**1. What the pair coordinate is.** Take a model bcc metal line whose atoms have the mass of tungsten, $M=$ 183.84 amu. The absorbing atom and one nearest neighbour sit at distance $r_0$. Let $x$ be the change of their distance, shared equally: each moves by $x/2$ along the bond, in opposite directions, and all other atoms stay fixed. The kinetic energy is $2\cdot\tfrac12M(\dot x/2)^2=\tfrac12\mu\dot x^2$ with $\mu=M/2$. The potential is expanded as

$$V(x)=\tfrac12kx^2+k_3x^3 .$$

Here $k_3$ carries no factor $1/6$, and $k_3<0$ means that stretching is softer than compression. Write

$$\omega=\sqrt{k/\mu},\quad \theta_E=\hbar\omega/k_B,\quad z=e^{-\theta_E/T},\quad s=\frac{\hbar\omega}{2k}.$$

**2. Where the lattice enters $k$ and $k_3$.** Let nearest neighbours alone interact, through a pair potential $U$ with its minimum at $r_0$ and $U(r_0+d)-U(r_0)=\tfrac12U_2d^2+U_3d^3+\dots$ Each moved atom has seven further bonds. If such a bond makes an angle with cosine $c$ to the pair axis, taken from the moved atom towards its partner, its length changes by

$$d=\frac{cx}{2}+\frac{(1-c^2)x^2}{8r_0}+O(x^3).$$

In bcc the seven cosines are $\tfrac13$ (three times), $-\tfrac13$ (three times) and $-1$. Hence $\sum c^2=\tfrac53$, $\sum c^3=-1$ and $\sum c(1-c^2)=0$. The last sum removes the sideways contribution to the cubic term. The $O(x^3)$ part of $d$ contributes nothing at this order, because $U'(r_0)=0$. With both atoms counted,

$$k=U_2\left(1+\tfrac{2}{4}\cdot\tfrac53\right)=\tfrac{11}{6}U_2,\qquad k_3=U_3\left(1-\tfrac28\right)=\tfrac34U_3 .$$

For a Morse potential $U=D(e^{-2\alpha d}-2e^{-\alpha d})$ one has $U_2=2D\alpha^2$ and $U_3=-D\alpha^3$, so $k=\tfrac{11}{3}D\alpha^2$ and $k_3=-\tfrac34D\alpha^3$.

**3. What "first order" means.** For $k_3\neq0$ the cubic $V$ falls to $-\infty$ on one side, so $\mathrm{Tr}\,e^{-H/k_BT}$ does not exist. Add a term $\lambda k_3^2x^4$ with $\lambda>0$. It bounds $V$ from below and is of second order in $k_3$. All averages below are expansions through first order in $k_3$, which this term leaves unchanged.

The cumulants are

$$a=\langle x\rangle,\qquad \sigma^2=\langle x^2\rangle-\langle x\rangle^2,\qquad C_3=\langle(x-\langle x\rangle)^3\rangle .$$

Since $\langle x\rangle$ is itself of first order, $C_3=\langle x^3\rangle-3\sigma^2a$. Reversing $x$ is equivalent to reversing $k_3$, so $\sigma^2$ has no first-order term and keeps its harmonic value.

**4. The result to be derived.**

$$\sigma^2=\frac{\hbar\omega}{2k}\,\frac{1+z}{1-z},\qquad a=-\frac{3k_3}{k}\sigma^2,\qquad C_3=-\frac{k_3(\hbar\omega)^2}{2k^3}\,\frac{1+10z+z^2}{(1-z)^2}.$$

## First derivation: sums over levels

**5. Matrix elements.** Put $x=\sqrt s\,(b+b^\dagger)$, with $b|n\rangle=\sqrt n\,|n-1\rangle$. Then

$$\langle n{+}1|x|n\rangle=\sqrt{s(n+1)},\qquad \langle n{+}1|x^3|n\rangle=3s^{3/2}(n+1)^{3/2},$$

$$\langle n{+}3|x^3|n\rangle=s^{3/2}\sqrt{(n+1)(n+2)(n+3)} .$$

The harmonic weights are $p_n=(1-z)z^n$. From $\langle n|x^2|n\rangle=s(2n+1)$ and $\sum_np_nn=z/(1-z)$ follows $\sigma^2=s(1+z)/(1-z)$.

**6. Why the weights stay put.** The diagonal elements of $x^3$ vanish, so the energies, and with them the Boltzmann weights, have no first-order shift. The states alone change. For $A=x$ or $x^3$, whose harmonic average is zero, collecting the two contributions of each pair of levels gives

$$\langle A\rangle=-2k_3\sum_{n}\sum_{r=1,3}\frac{p_n-p_{n+r}}{r\hbar\omega}\,\langle n{+}r|x^3|n\rangle\langle n{+}r|A|n\rangle ,$$

with $p_n-p_{n+r}=(1-z^r)p_n$.

**7. The sums.** Differentiating the geometric series gives

$$\sum p_n(n+1)^2=\frac{1+z}{(1-z)^2},\qquad \sum p_n(n+1)^3=\frac{1+4z+z^2}{(1-z)^3},$$

$$\sum p_n(n+1)(n+2)(n+3)=\frac{6}{(1-z)^3}.$$

For $A=x$ the term $r=1$ contributes:

$$a=-\frac{6k_3s^2}{\hbar\omega}\,\frac{1+z}{1-z}=-\frac{3k_3}{k}\sigma^2,$$

where $s/\hbar\omega=1/(2k)$ was used. For $A=x^3$ both terms contribute:

$$\langle x^3\rangle=-\frac{2k_3s^3}{\hbar\omega}\,\frac{9(1+4z+z^2)+2(1+z+z^2)}{(1-z)^2}.$$

**8. The subtraction.** In the same units,

$$3\sigma^2a=-\frac{2k_3s^3}{\hbar\omega}\,\frac{9(1+z)^2}{(1-z)^2}.$$

The difference of the numerators is $2(1+10z+z^2)$, so

$$C_3=-\frac{4k_3s^3}{\hbar\omega}\,\frac{1+10z+z^2}{(1-z)^2}.$$

With $s^3/\hbar\omega=(\hbar\omega)^2/(8k^3)$ this is the stated $C_3$.

## Second derivation: stationary moments

**9. The variance from the free energy.** The harmonic free energy is $F=k_BT\ln[2\sinh(\hbar\omega/2k_BT)]$. At fixed $\mu$, $\partial F/\partial k=\langle\partial H/\partial k\rangle=\tfrac12\langle x^2\rangle$ and $\partial\omega/\partial k=\omega/(2k)$. Therefore

$$\sigma^2=\frac{\hbar\omega}{2k}\coth\frac{\hbar\omega}{2k_BT}=\frac{\hbar\omega}{2k}\,\frac{1+z}{1-z}.$$

**10. Three equations without energy denominators.** In a stationary state $\langle[H,G]\rangle=0$. Choose $G$ as $p$, $xpx$ and $p^3$ in turn.

- $G=p$ gives $\langle V'\rangle=0$, that is $ka+3k_3\sigma^2=0$. This is the stated $a$.
- $G=xpx$ gives $\langle p^2x+xp^2\rangle/\mu=\langle x^2V'\rangle$. Since $p^2x+xp^2=2pxp$,
$$\frac2\mu\langle pxp\rangle=k\langle x^3\rangle+3k_3\langle x^4\rangle .$$
- $G=p^3$ gives $\langle V'p^2+pV'p+p^2V'\rangle=0$. Moving the momenta to the outside turns the operator into $3pV'p-\hbar^2V'''$. With $V'''=6k_3$,
$$k\langle pxp\rangle+3k_3\langle px^2p\rangle=2\hbar^2k_3 .$$

**11. The ordering term.** Averages already multiplied by $k_3$ may be taken in the harmonic thermal state, where Wick's theorem holds. There $\langle x^4\rangle=3\sigma^4$, $\langle p^2\rangle=\mu k\sigma^2$, $\langle xp\rangle=i\hbar/2$ and $\langle px\rangle=-i\hbar/2$. Hence

$$\langle px^2p\rangle=\langle p^2\rangle\langle x^2\rangle+2\langle px\rangle\langle xp\rangle=\mu k\sigma^4+\tfrac12\hbar^2 .$$

The third equation now gives $\langle pxp\rangle=\hbar^2k_3/(2k)-3\mu k_3\sigma^4$. Inserting this in the second, with $\hbar^2/\mu=(\hbar\omega)^2/k$,

$$\langle x^3\rangle=\frac{k_3(\hbar\omega)^2}{k^3}-\frac{15k_3}{k}\sigma^4 .$$

Subtracting $3\sigma^2a=-9k_3\sigma^4/k$ leaves

$$C_3=-\frac{6k_3}{k}\sigma^4+\frac{k_3(\hbar\omega)^2}{k^3}.$$

Inserting $\sigma^2$ produces the numerator $3(1+z)^2-2(1-z)^2=1+10z+z^2$ over $(1-z)^2$, with prefactor $-k_3(\hbar\omega)^2/(2k^3)$. The two derivations agree.

## Consequences

**12. The ratio.** For $k_3\ne0$,

$$\frac{a\sigma^2}{C_3}=\frac32\,\frac{(1+z)^2}{1+10z+z^2}=\frac{3/2}{1+8z/(1+z)^2}.$$

The function $z/(1+z)^2$ has derivative $(1-z)/(1+z)^3>0$ for $0\le z<1$. The ratio therefore falls steadily from $3/2$ at $T=0$ to $1/2$ for $T\gg\theta_E$. Using the classical relation $C_3=2a\sigma^2$ at $T=0$ would give three times the correct first-order $C_3$.

Compared with its classical value 1/2, the first-order ratio $a\sigma^2/C_3$ is larger at every temperature shown, plotted here against $T/\theta_E$. It stays close to $3/2$ at the lowest temperatures, then drops steeply, and at $T=\theta_E$ it is 0.583. No force constant has to be fixed for this curve, because the ratio depends on $z$ alone.

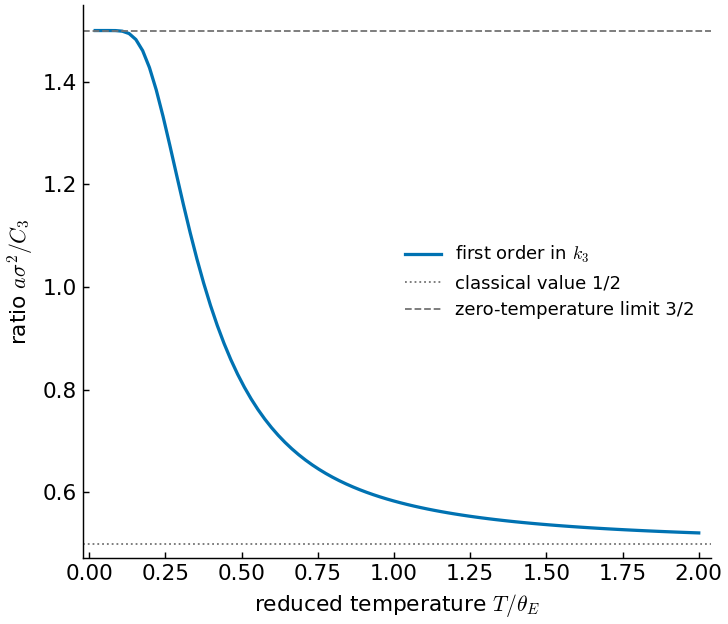

**13. A worked model.** Assume Morse parameters $D=$ 1 eV and $\alpha=$ 1.4 Å$^{-1}$. Then $k=$ 7.19 eV/Å$^2$, $k_3=$ −2.06 eV/Å$^3$ and $\theta_E=$ 210 K. These values and the table belong to the model.

| $T$ (K) | $\sigma^2$ (Å$^2$) | $a$ (Å) | $C_3$ (Å$^3$) | $a\sigma^2/C_3$ |
|---|---|---|---|---|
| 30 | 0.00126 | 0.00108 | 9.16 × 10⁻⁷ | 1.49 |
| 100 | 0.00161 | 0.00138 | 2.64 × 10⁻⁶ | 0.843 |
| 300 | 0.00374 | 0.00322 | 2.23 × 10⁻⁵ | 0.541 |

**14. The sign in the EXAFS phase.** For photoelectron wavenumber $q$, the distance average contains $\langle e^{2iqx}\rangle$. The third term of its logarithm is $(2iq)^3C_3/6=-\tfrac43iq^3C_3$. A positive $C_3$ thus lowers the phase, while a positive $a$ raises it by $2qa$. At $q=$ 12 Å$^{-1}$ and 300 K the model's cubic phase is −0.0513 rad.

## What each route assumes

**15. Common premises.** Both routes take one stretching coordinate, fixed surroundings, $k>0$, thermal equilibrium and first order in $k_3$. The bcc values of $k$ and $k_3$ further require nearest-neighbour pair forces with $U'(r_0)=0$. The formulas in comment 4 do not use that last premise.

**16. The level sums** assume the harmonic spectrum, its matrix elements and canonical weights $p_n$. They use non-degenerate perturbation theory, which applies because the harmonic levels are distinct.

**17. The stationary moments** assume that $\langle[H,G]\rangle=0$ for the three chosen operators and that the zeroth-order state is the thermal Gaussian state. Perturbed wavefunctions are not needed. Temperature enters $a$ and $C_3$ through $\sigma^2$, and the remaining term $k_3(\hbar\omega)^2/k^3$ comes from the commutator of $x$ and $p$.